# Finding the impedance of an adhesion layer between gold and sapphire from two phonon transmission values

## Question

I have a gold film on sapphire with a metal adhesion layer, nominally titanium, in between. The gold has its (111) planes parallel to the interface, and the $c$ axis of the sapphire is normal to it. I would like to know what the layer does to the heat carried by phonons, and I have these values for longitudinal waves that travel along the surface normal from gold to sapphire:

| quantity | value |
|---|---|
| transmitted energy fraction at 0.12 THz | 0.822 |
| transmitted energy fraction at 0.24 THz | 0.665 |
| standard error of each fraction | 0.002 |
| layer thickness | 5.0 nm, standard error 0.1 nm |
| layer mass per area | 2.3 × 10⁻⁵ kg/m² |

The numbers are made up for the exercise and rounded as data would be. Can I get the acoustic impedance, sound speed and density of the layer from them, and with what errors? And which impedance would the best layer have, or the best stack of several layers?

## Answer

Yes. The second frequency is twice the first, so the inversion has a closed form. It leaves several candidate layers, and the mass per area picks one of them.

### The model

Take three homogeneous elastic media without absorption, bonded so that velocity and stress are continuous. Label gold 1, the layer 2 and sapphire 3. The impedance is $Z=\rho v$, with density $\rho$ and longitudinal speed $v$. Waves vary as $e^{i(kx-\omega t)}$, and $p$ is minus the normal stress, so $p=Zv_x$ for a wave going to the right and $p=-Zv_x$ for one going to the left, where $v_x$ is the particle velocity.

Let $\varphi=k_2d=2\pi f\tau$, with the transit time $\tau=d/v_2$. Adding the two waves inside the layer gives the fields at its gold side in terms of those at its sapphire side:

$$v_x(0)=v_x(d)\cos\varphi-\frac{i\,p(d)}{Z_2}\sin\varphi,\qquad p(0)=p(d)\cos\varphi-iZ_2v_x(d)\sin\varphi .$$

In the sapphire there is one outgoing wave, so $p(d)=Z_3v_x(d)$. In the gold, an incident wave of unit velocity amplitude satisfies $Z_1v_x(0)+p(0)=2Z_1$, because the reflected wave cancels from this sum. Hence

$$v_x(d)=\frac{2Z_1}{(Z_1+Z_3)\cos\varphi-i\,(Z_2+Z_1Z_3/Z_2)\sin\varphi}.$$

The energy flux is proportional to $Z|v_x|^2$, so the transmitted fraction is

$$\alpha=\frac{4Z_1Z_3}{(Z_1+Z_3)^2\cos^2\varphi+(Z_2+Z_1Z_3/Z_2)^2\sin^2\varphi}.$$

Logarithms make this shorter. Define

$$Z_g=\sqrt{Z_1Z_3},\qquad L=\tfrac12\ln\frac{Z_1}{Z_3},\qquad x=\ln\frac{Z_2}{Z_g}.$$

Then $Z_1+Z_3=2Z_g\cosh L$ and $Z_2+Z_1Z_3/Z_2=2Z_g\cosh x$, and therefore

$$\frac1\alpha=A\cos^2\varphi+C\sin^2\varphi,\qquad A=\cosh^2L,\quad C=\cosh^2x .$$

### The two outer impedances

For a longitudinal wave along [111] in a cubic crystal the modulus is $(C_{11}+2C_{12}+4C_{44})/3$. The compiled gold constants (Blaschke) are 192.44 GPa, 162.98 GPa and 42 GPa, which give 229 GPa. For the density of the gold film I use an assumed 19300 kg/m³ with an assumed relative standard error of 2 %. This gives $Z_1=\sqrt{\rho_1M_1}=$ 6.65 × 10⁷ kg/(m² s).

Along the $c$ axis of sapphire the modulus is $C_{33}=$ 500.9 GPa (Oses 2018). The hexagonal cell holds six formula units Al₂O₃ and has the volume $\tfrac{\sqrt3}{2}a^2c$, with $a=$ 4.7589 Å and $c=$ 12.991 Å (Lallet 2009). With atomic masses of 26.982 amu for Al and 15.999 amu for O, the density is 3990 kg/m³, so $Z_3=$ 4.47 × 10⁷ kg/(m² s). I treat $Z_3$ as free of error.

These two impedances give $L=$ 0.198 and $A=$ 1.040.

### Inverting the data

Subtract the part that is there without a layer:

$$y_j=\frac1{\alpha_j}-A=(C-A)\sin^2\varphi_j .$$

The readings give $y_1=$ 0.177 and $y_2=$ 0.464. Both are positive, so $C>A$, which means $|x|>|L|$. The impedance of the layer therefore lies outside the interval between $Z_3$ and $Z_1$.

Write $s=\sin^2\varphi_1$. Since $\varphi_2=2\varphi_1$, we have $\sin^2\varphi_2=4s(1-s)$. The ratio $y_2/y_1=4(1-s)$ no longer contains $C$, and so

$$s=1-\frac{y_2}{4y_1},\qquad C=A+\frac{y_1}{s}.$$

The numbers are $s=$ 0.344 and $C=$ 1.55.

Two ambiguities remain:

* $C=\cosh^2x$ fixes $|x|$ but not its sign. The impedances $Z_ge^{-|x|}$ and $Z_ge^{|x|}$ transmit equally at every phase.
* $s$ fixes $\varphi_1$ up to reflection and whole half turns. Besides $\varphi_0=\arcsin\sqrt s$, the phases $\pi-\varphi_0$, $\pi+\varphi_0$ and so on fit both readings.

The mass per area settles both, because it equals $\rho_2d=Z_2\tau$ and $\tau$ is proportional to $\varphi_1$. The candidates with the smallest masses are:

| impedance | phase $\varphi_1$ | $Z_2\tau$ in kg/m² |
|---|---|---|
| $Z_ge^{-\lvert x\rvert}$ | $\varphi_0$ | 2.27 × 10⁻⁵ |
| $Z_ge^{\lvert x\rvert}$ | $\varphi_0$ | 9.01 × 10⁻⁵ |
| $Z_ge^{-\lvert x\rvert}$ | $\pi-\varphi_0$ | 9.13 × 10⁻⁵ |

Every candidate not listed is heavier than at least one of the last two rows, and those two exceed the reading of 2.3 × 10⁻⁵ kg/m² more than threefold. The first row is the layer. Its parameters are

* $x=$ −0.689 and $Z_2=$ 2.74 × 10⁷ kg/(m² s),
* $\varphi_1=$ 0.626 rad and $\tau=\varphi_1/(2\pi f_1)=$ 0.831 ps,
* $v_2=d/\tau=$ 6020 m/s,
* $\rho_2=Z_2\tau/d=$ 4550 kg/m³.

They describe the model film behind the made-up readings and are not material constants of titanium.

### How the errors carry through

I work to first order, with independent errors in $\alpha_1$, $\alpha_2$, $d$ and $Z_1$. A change in a reading gives $\delta(1/\alpha_j)=-\delta\alpha_j/\alpha_j^2$. A change in $Z_1$ moves $A$, and with it both $y_j$.

**Impedance.** From $C=A+4y_1^2/(4y_1-y_2)$ and $4y_1-y_2=4y_1s$,

$$\delta C=\frac{(2s-1)\,\delta(1/\alpha_1)+\tfrac14\,\delta(1/\alpha_2)}{s^2}+\frac{(s-\frac12)(s-\frac32)}{s^2}\,\delta A .$$

Next, $\delta C=\sinh(2x)\,\delta x$ and $\delta\ln Z_2=\delta x+\tfrac12\delta\ln Z_1$, while $\delta A=\tfrac12\sinh(2L)\,\delta\ln Z_1$. Hence

$$\frac{\partial\ln Z_2}{\partial\alpha_1}=-\frac{2s-1}{\alpha_1^2s^2\sinh2x},\qquad \frac{\partial\ln Z_2}{\partial\alpha_2}=-\frac{1}{4\alpha_2^2s^2\sinh2x},$$

$$\frac{\partial\ln Z_2}{\partial\ln Z_1}=\frac12\left[1+\frac{\sinh2L}{\sinh2x}\,\frac{(s-\frac12)(s-\frac32)}{s^2}\right].$$

**Transit time.** From $s=1-y_2/(4y_1)$,

$$\delta s=\frac{(1-s)\,\delta y_1-\frac14\delta y_2}{y_1},\qquad \delta\ln\tau=\frac{\delta s}{\varphi_1\sin2\varphi_1}.$$

Inserting the changes of $y_j$ gives

$$\frac{\partial\ln\tau}{\partial\alpha_1}=-\frac{1-s}{\alpha_1^2\,y_1\varphi_1\sin2\varphi_1},\qquad \frac{\partial\ln\tau}{\partial\alpha_2}=\frac{1}{4\alpha_2^2\,y_1\varphi_1\sin2\varphi_1},$$

$$\frac{\partial\ln\tau}{\partial\ln Z_1}=-\frac{(\frac34-s)\sinh2L}{2y_1\varphi_1\sin2\varphi_1}.$$

The values are:

| derivative with respect to | of $\ln Z_2$ | of $\ln\tau$ |
|---|---|---|
| $\alpha_1$ | −2.11 | −9.24 |
| $\alpha_2$ | 2.58 | 5.38 |
| $\ln Z_1$ | 0.332 | −0.787 |

Because $Z_1\propto\sqrt{\rho_1}$, the relative error of $Z_1$ is half that of the gold density. For each result, multiply each derivative by the standard error of its input and add the squares. For $Z_2\tau$, add the two columns first, since the same readings enter both factors. The thickness error then joins in quadrature for $v_2$ and $\rho_2$.

| result | relative standard error |
|---|---|
| $Z_2$ | 0.75 % |
| $\tau$ | 2.3 % |
| $Z_2\tau$ | 2.8 % |
| $v_2$ | 3.0 % |
| $\rho_2$ | 3.4 % |

The transit time is less certain than the impedance by more than a factor of two. Each reading pushes $Z_2$ and $\tau$ in the same direction, so the error of their product exceeds the quadrature sum of their separate errors. The inferred mass per area differs from your reading by less than its own standard error.

**A better pair of frequencies.** At $s=\frac12$ the coefficients of $\delta(1/\alpha_1)$ and $\delta A$ in $\delta C$ both vanish. The first frequency is then $1/(8\tau)$, here 0.150 THz, and the second is $1/(4\tau)$, where $1/\alpha_2=C$ directly. With the same error in each transmitted fraction, the part of the relative error of $Z_2$ that comes from the readings falls from 0.67 % to 0.26 %.

**Near a perfect match the method loses its grip.** As $x\to0$, the factor $1/\sinh2x$ in $\delta x=\delta C/\sinh2x$ grows without bound. The transmission is stationary there, so a small change of $Z_2$ leaves no first-order trace in the data.

### What the layer does to the heat flow

Consider the heat carried by this one channel: longitudinal phonons at normal incidence. Its conductance is

$$G=\int\frac{d\omega}{2\pi}\,\hbar\omega\,\alpha(\omega)\,\frac{\partial n}{\partial T},$$

with the Bose–Einstein occupation $n$. Take the band from zero to $f_\pi=1/(2\tau)=$ 0.602 THz, over which $\varphi$ runs from 0 to $\pi$. At 300 K the factor $\hbar\omega\,\partial n/\partial T$ is 0.9992 $k_B$ at the upper edge and closer to $k_B$ below it. Replacing it by $k_B$ gives $G=k_Bf_\pi\langle\alpha\rangle$, where $\langle\alpha\rangle$ is the average over phase:

$$\langle\alpha\rangle=\frac1\pi\int_0^\pi\frac{d\varphi}{A\cos^2\varphi+C\sin^2\varphi}=\frac1{\sqrt{AC}}=\frac{1}{\cosh L\cosh x}.$$

The same value follows if phases are ignored and energies are added. Let $\alpha_{ij}=4Z_iZ_j/(Z_i+Z_j)^2$ be the transmission of a single interface. Summing the repeated reflections in the layer gives

$$\alpha_{\rm inc}=\frac{\alpha_{12}\alpha_{23}}{1-(1-\alpha_{12})(1-\alpha_{23})}\quad\Longrightarrow\quad\frac1{\alpha_{\rm inc}}=\frac1{\alpha_{12}}+\frac1{\alpha_{23}}-1 ,$$

and inserting the impedances turns the right-hand side into $\cosh L\cosh x$.

### The best single layer

At a given phase with $\sin\varphi\ne0$, and also in the phase average, $\alpha$ is largest where $\cosh x$ is smallest. That is at $x=0$:

$$Z_2=\sqrt{Z_1Z_3}.$$

For your pair this is 5.45 × 10⁷ kg/(m² s). Compare the phase averages:

| interface | $\langle\alpha\rangle$ |
|---|---|
| gold directly on sapphire, $1/\cosh^2L$ | 0.962 |
| with the inferred layer, $1/(\cosh L\cosh x)$ | 0.787 |
| with a layer at $Z_g$, $1/\cosh L$ | 0.981 |

In this model your layer lowers the conductance of the channel in the band by 18.2 % relative to the direct contact. A matched layer with the same transit time would raise it by 1.97 %. A layer helps when $|x|<|L|$, that is, when its impedance lies between the two outer ones. At $\varphi\to0$ the transmission tends to $1/A$ whatever the layer is made of.

The layer impedance $Z_2$ is varied in the plot of the phase average $\langle\alpha\rangle$, with the outer impedances held at $Z_1=$ 6.65 × 10⁷ kg/(m² s) for gold and $Z_3=$ 4.47 × 10⁷ kg/(m² s) for sapphire. The curve peaks at $Z_g$ and crosses the level of the direct contact at $Z_3$ and $Z_1$. The inferred layer lies to the left of this interval, where the curve is well below that level.

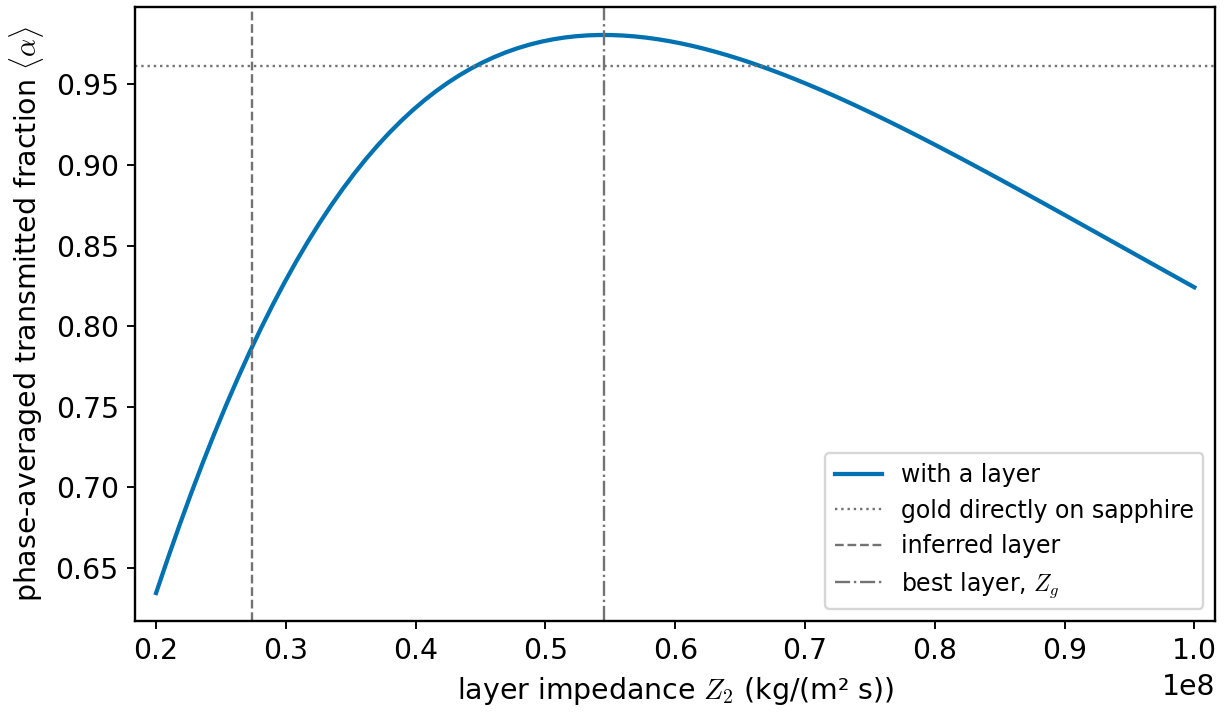

The rule can be put in terms of masses. A lattice of parallel chains with spring constant $K$, atomic mass $m$ and area $S$ per chain has the long-wave impedance $Z=\sqrt{Km}/S$. If $K$ and $S$ are the same in all three media, the best layer has $m_2=\sqrt{m_1m_3}$.

### The best stack of layers

With energies added incoherently, the formula for two interfaces says that $1/\alpha-1$ is additive. For $N$ layers there are $N+1$ interfaces. If $\delta_j$ is the logarithm of the impedance ratio across interface $j$, then

$$\frac1\alpha=1+\sum_{j=1}^{N+1}\sinh^2\frac{\delta_j}{2},\qquad \sum_j\delta_j=\ln\frac{Z_3}{Z_1}.$$

Since $\sinh^2$ is convex, the sum is smallest when all $\delta_j$ are equal. The impedances then form a geometric sequence, which is an exponential grading in the layer number:

$$Z^{(j)}=Z_1\left(\frac{Z_3}{Z_1}\right)^{j/(N+1)},\qquad \frac1\alpha=1+(N+1)\sinh^2\frac{L}{N+1}.$$

For $N=1$ this returns $Z_g$ and $1/\alpha=\cosh L$. As $N$ grows, the excess over 1 tends to zero as $L^2/(N+1)$. For two layers between your gold and sapphire the impedances would be 5.82 × 10⁷ and 5.10 × 10⁷ kg/(m² s), counted from the gold side.